\noindent Dear Ines,

\medskip
\noindent Uniform base in the resist steepens the logarithm of the net acid profile. The gain at a printed edge depends on whether the dose has been reset to keep that edge in place. Below I first go wrong on this point, then repair the argument, using your grating of 80~nm pitch, exposed at a vacuum wavelength of 193~nm in immersion.

\subsection*{Model and conventions}

Two plane waves with transverse wavevectors $\pm\pi/p$ form the image, where $p$ is the pitch. In a medium of index $n_{\mathrm m}$ their angle $\theta$ to the normal obeys $n_{\mathrm m}\sin\theta=\lambda/(2p)$, which is 1.21 here. This exceeds 1, so the waves need a medium of index above 1 in order to propagate. Scaled to a mean of 1, the intensity is
\begin{equation}
I(x)=1-V\cos\frac{2\pi x}{p}. \label{eq:image}
\end{equation}
The origin is the centre of a dark line, and $x$ runs towards the bright space, so the slopes at the edge studied here are positive. I assume a modulation $V=$~0.7. The desired edge lies at $x_e=p/4$, which is 20~nm, and there $I=1$.

The other premises are these.
\begin{itemize}
\item The gross acid concentration is proportional to the dose $D$: $h(x)=\kappa D\,I(x)$, with $\kappa$ constant.
\item The base has the uniform concentration $Q$. One base molecule neutralises one acid molecule, the reaction is complete, and neither species moves. Where $h>Q$, the net acid is therefore $n=h-Q$.
\item Bake and developer are held fixed, and the developed edge lies where $n$ equals a threshold $n^*$.
\end{itemize}
All concentrations are molecules per volume. I assume $n^*=$~0.04~nm$^{-3}$ and $Q=$~0.016~nm$^{-3}$, and write $q=Q/n^*$, which is 0.400. The numbers that follow belong to this model.

Since $Q$ does not depend on $x$, we have $dn/dx=dh/dx$ at a given dose. Division by $n$ gives
\begin{equation}
\frac{d\ln(h-Q)}{dx}=\frac{h}{h-Q}\,\frac{d\ln h}{dx}. \label{eq:identity}
\end{equation}
Because $h$ is proportional to $I$, its log slope at $x_e$ is that of the image, whatever the dose:
\begin{equation}
S=\left.\frac{d\ln I}{dx}\right|_{x_e}=\frac{2\pi V}{p}. \label{eq:S}
\end{equation}
Its value is 0.0550~nm$^{-1}$.

\subsection*{The wrong attempt}

\textbf{This derivation is wrong, and so is its answer.} Without base, choose the dose $D_0$ that puts the edge at $x_e$. The threshold condition is then $h(x_e)=n^*$. Now add the base and keep the edge at $x_e$. Insert the edge value of the gross acid into Eq.~(\ref{eq:identity}):
\begin{equation}
h(x_e)=n^* \quad\Longrightarrow\quad
\frac{h(x_e)}{h(x_e)-Q}=\frac{n^*}{n^*-Q}. \label{eq:faulty}
\end{equation}
The log slope of the net acid at the printed edge would then be
\begin{equation}
\left.\frac{d\ln n}{dx}\right|_{x_e}=\frac{S}{1-q}
\qquad\mbox{(wrong)}, \label{eq:wrong}
\end{equation}
which gives 0.0916~nm$^{-1}$, a gain of 1.67 over the resist without base. The absolute gradient at the printed edge would remain $n^*S$, and the dose would remain $D_0$.

\subsection*{The symptom}

Put the assumed numbers back into the threshold condition. At dose $D_0$ the net acid at $x_e$ is $n^*-Q$, or 0.0240~nm$^{-3}$, whereas the edge requires 0.04~nm$^{-3}$. The point at which the slope was evaluated is no longer an edge. Equation~(\ref{eq:wrong}) also diverges as $Q$ approaches $n^*$, because the net acid at $x_e$ then goes to zero while its gradient stays finite.

We can find where the edge has gone. At dose $D_0$ we have $\kappa D_0=n^*$, so the threshold condition reads $n^*I(x)-Q=n^*$, or $I(x)=1+q$. For $q<V$, which holds here, Eq.~(\ref{eq:image}) gives the displaced edge
\begin{equation}
x_Q=\frac p4+\frac{p}{2\pi}\arcsin\frac qV. \label{eq:moved}
\end{equation}
It lies at 27.7~nm. By symmetry about the origin, the dark line has widened from 40~nm to 55.5~nm.

At this displaced edge $\cos(2\pi x_Q/p)=-q/V$, so the sine is $\sqrt{1-q^2/V^2}$. The net acid there is $n^*$, and its log slope is
\begin{equation}
\left.\frac{d\ln n}{dx}\right|_{x_Q}=S\sqrt{1-\frac{q^2}{V^2}}. \label{eq:movedslope}
\end{equation}
This is 0.821 times $S$. Adding base at unchanged dose therefore lowers the log slope at the edge that actually prints in this image. The wrong attempt had promised a rise.

\subsection*{The faulty line}

The fault is Eq.~(\ref{eq:faulty}). Equation~(\ref{eq:identity}) is sound, but the value $h(x_e)=n^*$ belongs to the resist without base. Once base is present, the threshold applies to $h-Q$. Holding the edge at $x_e$ thus requires more gross acid there, and with it a higher dose. The attempt fixed both the dose and the edge position, and these two conditions contradict each other for $Q>0$.

\subsection*{The mended derivation}

Let $D_Q$ be the dose that keeps the edge at $x_e$ in the presence of base. Since $I(x_e)=1$,
\begin{equation}
\kappa D_Q-Q=n^*,\qquad \kappa D_0=n^*,
\end{equation}
and division gives the dose penalty
\begin{equation}
\frac{D_Q}{D_0}=1+\frac{Q}{n^*}=1+q. \label{eq:dose}
\end{equation}
The gross acid at the edge is now $h(x_e)=n^*+Q$. Its log slope is still $S$, so the absolute gradient is
\begin{equation}
\left.\frac{dn}{dx}\right|_{x_e}=\left.\frac{dh}{dx}\right|_{x_e}=(n^*+Q)\,S. \label{eq:gradient}
\end{equation}
Dividing by the net acid $n^*$ gives the result
\begin{equation}
\left.\frac{d\ln n}{dx}\right|_{x_e}=\left(1+\frac{Q}{n^*}\right)S. \label{eq:right}
\end{equation}
Equation~(\ref{eq:identity}) gives the same factor, since $h/(h-Q)=(n^*+Q)/n^*$ at the reset dose.

The statement that base leaves the absolute gradient unchanged compares two resists at the same $x$ and the same dose. Between two resists printed to the same edge, the gradient grows by $1+q$, and Eq.~(\ref{eq:dose}) shows that the added dose supplies this growth. The subtraction of $Q$ then brings the net acid back to $n^*$ without reducing the gradient.

\subsection*{Size of the error in your grating}

The table compares the cases. Net acid is in units of $n^*$, its gradient in units of $n^*S$, and its log slope in units of $S$.

\begin{center}
\begin{tabular}{lccccc}
\hline
Case & $D/D_0$ & $x$ (nm) & $n$ & $dn/dx$ & $d\ln n/dx$ \\
\hline
No base, edge & 1 & 20 & 1 & 1 & 1 \\
Base, old dose, old position & 1 & 20 & 0.600 & 1 & 1.67 \\
Base, old dose, displaced edge & 1 & 27.7 & 1 & 0.821 & 0.821 \\
Base, reset dose, edge & 1.40 & 20 & 1 & 1.40 & 1.40 \\
\hline
\end{tabular}
\end{center}

\noindent The second row is the wrong attempt, and its net acid shows that it describes no edge. The correct log slope is 0.0770~nm$^{-1}$, against the 0.0916~nm$^{-1}$ claimed. The ratio of the wrong result to the right one is
\begin{equation}
\frac{1/(1-q)}{1+q}=\frac{1}{1-q^2}, \label{eq:error}
\end{equation}
so the log slope is overstated by 19.0\%. The absolute gradient is understated by 28.6\%, and the required dose increase of 40\% is missed altogether.

The two gains differ by $q^2/(1-q)$, which is of second order in $q$. A comparison of log slopes at small base loading is therefore a weak test for this slip. The dose and the absolute gradient are wrong already at first order, and they reveal it sooner.

The plot below shows the log slope of the net acid, in units of $S$, against the base concentration under the linear exposure law, with $n^*=$~0.04~nm$^{-3}$ and $V=$~0.7 held fixed. The wrong and the right gain start out together and separate as $Q$ grows. At the old dose, the log slope at the displaced edge falls instead.

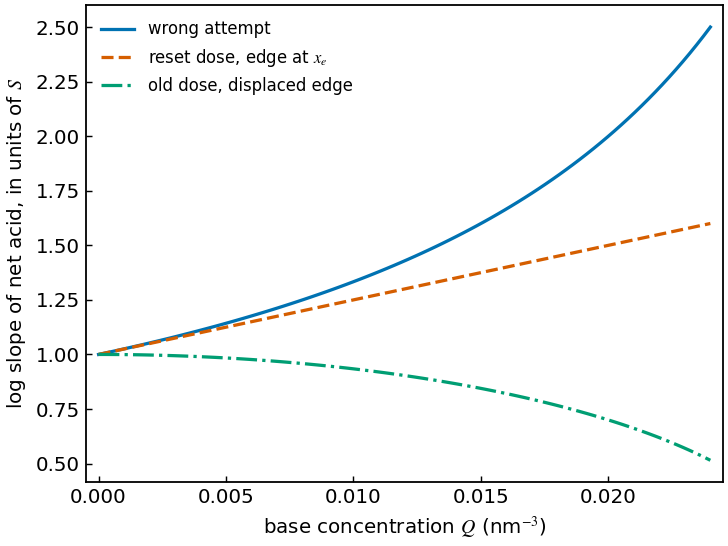

The gradient also sets the response to contamination. Suppose that a further uniform base concentration $\delta Q$ enters after the dose has been fixed at $D_Q$. The condition $h(x)=n^*+Q+\delta Q$ gives, to first order,
\begin{equation}
\delta x=\frac{\delta Q}{(n^*+Q)\,S}. \label{eq:contamination}
\end{equation}
For an assumed $\delta Q=$~0.001~nm$^{-3}$ the edge moves by 0.325~nm towards the bright space. The wrong gradient $n^*S$ would predict 0.455~nm.

\subsection*{If acid generation saturates}

The higher dose has a further consequence when the acid generator is depleted. Replace the linear exposure law by
\begin{equation}
h(x)=G\left[1-e^{-cD\,I(x)}\right], \label{eq:saturation}
\end{equation}
where $G$ is the initial generator concentration and $c$ the exposure constant. Let $u=h(x_e)/G$ be the converted fraction at the edge. Then $cD=-\ln(1-u)$, and differentiation gives
\begin{equation}
\left.\frac{dh}{dx}\right|_{x_e}=G\,S\,\phi(u),\qquad
\phi(u)=-(1-u)\ln(1-u). \label{eq:phi}
\end{equation}
With the edge held at $x_e$, the fraction rises from $u_0=n^*/G$ to $u_Q=(n^*+Q)/G$. The net acid at the edge is $n^*$ in both cases, so gradient and log slope gain the same factor:
\begin{equation}
\frac{\phi(u_Q)}{\phi(u_0)}=\frac{D_Q}{D_0}\,\frac{1-u_Q}{1-u_0}. \label{eq:satgain}
\end{equation}
The last fraction is the loss of unconverted generator at the edge. For an assumed $G=$~0.15~nm$^{-3}$ the dose ratio is 1.51, but the gain is 1.29.

Since $\phi'(u)=1+\ln(1-u)$ falls steadily with $u$ and vanishes at $u=1-1/e$, the gradient peaks there. If $n^*<G(1-1/e)$, as here, the base concentration that gives the steepest net acid at the fixed edge is
\begin{equation}
Q_{\mathrm{opt}}=G\left(1-\frac1e\right)-n^*, \label{eq:opt}
\end{equation}
or 0.0548~nm$^{-3}$ in this model. Beyond it, more base with the dose reset makes the edge shallower.

For your experiment, the doses $D_0$ and $D_Q$ that print the same edge are the quantities to compare. Under the linear law their ratio is itself the gain in log slope, by Eqs.~(\ref{eq:dose}) and~(\ref{eq:right}), and neither $n^*$ nor $Q$ need be known. Under Eq.~(\ref{eq:saturation}) the ratio is an upper bound on the gain, because $u_Q>u_0$ makes the last fraction in Eq.~(\ref{eq:satgain}) smaller than 1.

\medskip
\noindent Yours,\\
Tomas